Margin comments on the Berry curvature as a k·p sum

[1. What is claimed, and under which premises]
Let H(k) be a Hermitian N×N matrix, smooth in k, written in a basis that does not depend on k. Its orthonormal eigenvectors are |n⟩, its energies E_n, and ∂_a means ∂/∂k_a. Let E_n be separate from every other level at the k considered. Then

Ω_n^ab = −2 Im Σ_(l≠n) ⟨n|∂_a H|l⟩⟨l|∂_b H|n⟩ / (E_n − E_l)².

The sign follows from the convention A_a = i⟨n|∂_a n⟩ for the Berry connection and Ω_n^ab = ∂_a A_b − ∂_b A_a for the curvature.

[2. Why this is a k·p sum]
Take as basis N cell-periodic functions at k = 0, with energies E_i0. The k·p matrix is

H_ij(k) = (E_i0 + ħ²k²/2m₀) δ_ij + (ħ/m₀) k·π_ij,

where π = p + (ħ/4m₀c²) σ×∇V contains the spin-orbit term. Differentiation gives

∂_a H = (ħ²k_a/m₀) 1 + (ħ/m₀) π_a.

The unit matrix has no element between orthogonal states, so for l ≠ n

⟨n|∂_a H|l⟩ = (ħ/m₀) ⟨n|π_a|l⟩.

The curvature is therefore built from the momentum matrix elements of k·p theory, taken between the eigenvectors at k.

[3. Where the factor −2 comes from]
Insert the connection into the curl. The two terms with mixed second derivatives cancel, which leaves

Ω_n^ab = i(⟨∂_a n|∂_b n⟩ − ⟨∂_b n|∂_a n⟩).

The second product is the complex conjugate of the first. Since i(z − z*) = −2 Im z,

Ω_n^ab = −2 Im ⟨∂_a n|∂_b n⟩.

[4. How the derivatives of the state disappear]
Because E_n is separate, |n⟩ can be chosen smooth near k. Differentiate H|n⟩ = E_n|n⟩:

(∂_b H)|n⟩ + H|∂_b n⟩ = (∂_b E_n)|n⟩ + E_n|∂_b n⟩.

Multiply from the left by ⟨l| with l ≠ n. The term in ∂_b E_n drops by orthogonality, and ⟨l|H = E_l⟨l|, so

⟨l|∂_b n⟩ = ⟨l|∂_b H|n⟩ / (E_n − E_l).

The conjugate relation for the index a is

⟨∂_a n|l⟩ = ⟨n|∂_a H|l⟩ / (E_n − E_l).

No derivative of |l⟩ was taken. The other levels may therefore be degenerate among themselves; any orthonormal basis of them serves.

[5. Why the term l = n may be left out]
Put Σ_l |l⟩⟨l| = 1 between the two derivatives in comment 3. The term l = n is ⟨∂_a n|n⟩⟨n|∂_b n⟩. Differentiating ⟨n|n⟩ = 1 shows that ⟨n|∂_b n⟩ is imaginary, and so is ⟨∂_a n|n⟩. Their product is real and has no imaginary part. The terms l ≠ n, with the two relations of comment 4, give the sum in comment 1.

[6. Gauge invariance, seen twice]
Replace |n⟩ by exp(iφ(k))|n⟩. The connection becomes A_a − ∂_a φ, and the curl removes the gradient. In the sum, |n⟩ and ⟨n| each occur once, so the phase cancels. The same holds for the phase of each |l⟩.

[7. Why the bands add up to zero]
Let all N levels be separate at k, and write S_nl = ⟨n|∂_a H|l⟩⟨l|∂_b H|n⟩. Since ∂_a H and ∂_b H are Hermitian, S_ln = S_nl*, hence Im S_ln = −Im S_nl. The denominator is the same for both orders. In Σ_n Ω_n^ab the pairs (n,l) and (l,n) cancel, and the sum is zero.

[8. Time reversal: odd in k]
Let T be antiunitary, independent of k, with T H(k) T⁻¹ = H(−k). Then T|n,k⟩ is an eigenvector at −k with the same energy. Differentiating the symmetry relation gives

(∂_a H)(−k) = −T (∂_a H)(k) T⁻¹.

Each matrix element at −k is thus minus the complex conjugate of the one at k. The two minus signs cancel in the product, while the conjugation reverses its imaginary part:

Ω_n^ab(−k) = −Ω_n^ab(k).

[9. Inversion: even in k]
Let P be unitary, independent of k, with P H(k) P⁻¹ = H(−k). The two minus signs cancel as before, and there is no conjugation:

Ω_n^ab(−k) = Ω_n^ab(k).

With both symmetries a separate level has Ω = 0. For spin-½ electrons this case does not arise. The product Θ = PT is then antiunitary, maps H(k) to itself and obeys Θ² = −1. From ⟨Θu|Θw⟩ = ⟨w|u⟩ with w = Θu one finds −⟨Θu|u⟩ = ⟨Θu|u⟩, so Θu is orthogonal to u. Every level is doubly degenerate, and the premise of comment 1 fails for the full matrix. If H splits into blocks with separate levels, the formula applies within each block.

[10. The quantum well as two blocks]
Consider a model well of the HgTe kind. Its basis is an electron-like and a hole-like subband state of opposite parity, for each of two spin directions. The premises are that the spin blocks do not mix and that terms of order k² are dropped:

H↑(k) = ħv(k_x σ_x + k_y σ_y) + M σ_z,   H↓(k) = H↑*(−k).

Here the matrices σ act on the pair of subbands. The parameter M depends on the well thickness and changes sign at the critical thickness. The energies in each block are ±ε with ε = √(M² + ħ²v²k²), so the gap at k = 0 is Eg = 2|M|.

[11. The massive cone without eigenvectors]
For the upper band of H↑ the sum has one term. Replace |l⟩⟨l| by 1 − |n⟩⟨n|:

⟨n|σ_x|l⟩⟨l|σ_y|n⟩ = ⟨σ_xσ_y⟩ − ⟨σ_x⟩⟨σ_y⟩ = i⟨σ_z⟩ − ⟨σ_x⟩⟨σ_y⟩.

The last product is real. Since the projector on the upper band is (1 + H↑/ε)/2, ⟨σ_z⟩ = M/ε. The energy denominator is (2ε)². Therefore

Ω_+^xy = −2(ħv)²(M/ε)/(4ε²) = −(ħv)² M/(2ε³).

The lower band has the opposite sign, as comment 7 requires. With |M| = Eg/2 and 2ε = √(Eg² + 4ħ²v²k²), the size is

|Ω^xy| = 2(ħv)² Eg / (Eg² + 4ħ²v²k²)^(3/2).

[12. How the symmetries act here]
Inversion is σ_z in each block: σ_z H↑(−k) σ_z = H↑(k), so the curvature of a block is even in k. Time reversal exchanges the blocks, so comment 8 becomes Ω↓(−k) = −Ω↑(k). Together they give Ω↓(k) = −Ω↑(k). Each block has curvature, and the sum over the two spin directions vanishes at every k.

[13. What happens at the critical thickness]
Integrate the upper band of H↑ over the disk k < K. Because d(1/ε)/dk = −(ħv)²k/ε³, the flux is

∫ Ω_+^xy d²k = −π sgn(M) [1 − |M|/ε(K)].

For K → ∞ in this linear model it tends to −π sgn(M), whatever the size of the gap. Half of it lies inside the radius where ε = 2|M|, which is

K_½ = √3 Eg/(2ħv).

At fixed ħv the peak 2(ħv)²/Eg² grows as the gap closes, while K_½ shrinks in proportion to Eg. The flux reverses sign when M does. At M = 0 the curvature vanishes for k ≠ 0, and at k = 0 the levels touch and the formula does not apply.

[14. Numbers for a well near critical thickness]
Take a model well on the side M < 0, with an assumed gap Eg = 10 meV and an assumed ħv = 0.35 eV nm. The values below belong to this model. Evaluate the upper band of H↑ at k = 0.02 nm⁻¹.

Band separation: 2ε = √(Eg² + 4ħ²v²k²) = 17.2 meV.

Subband polarisation: ⟨σ_z⟩ = M/ε = −0.581.

Imaginary part of the product of matrix elements: (ħv)²⟨σ_z⟩ = −0.0712 eV² nm².

Curvature: multiply by −2 and divide by (2ε)², which gives Ω_+^xy = 481 nm².

At k = 0 the same band has 2450 nm². The half-flux radius is K_½ = 0.0247 nm⁻¹, and the disk out to the chosen k holds a fraction 1 − |M|/ε = 0.419 of the total flux. The lower band of H↑ and the upper band of H↓ have the opposite curvature, −481 nm², at this k.

The plot below shows Ω_+^xy of H↑ against k on the side M < 0, with ħv = 0.35 eV nm held fixed, for gaps of 10 meV, 15 meV and 20 meV. The smaller the gap, the higher and narrower the peak at k = 0.

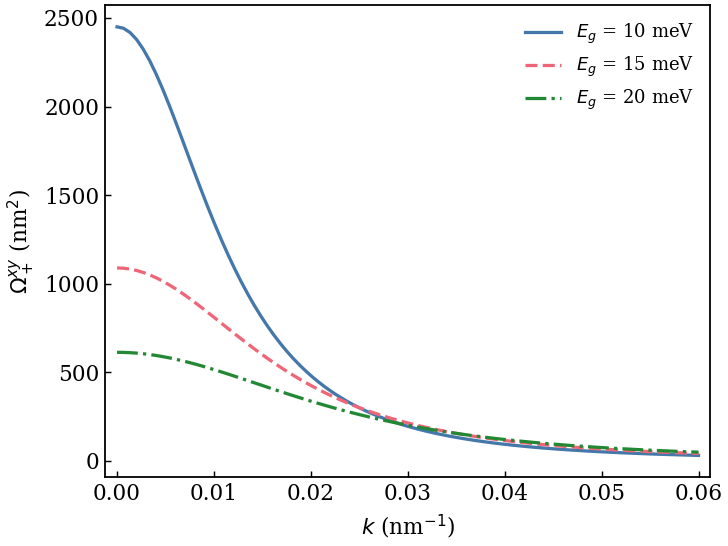

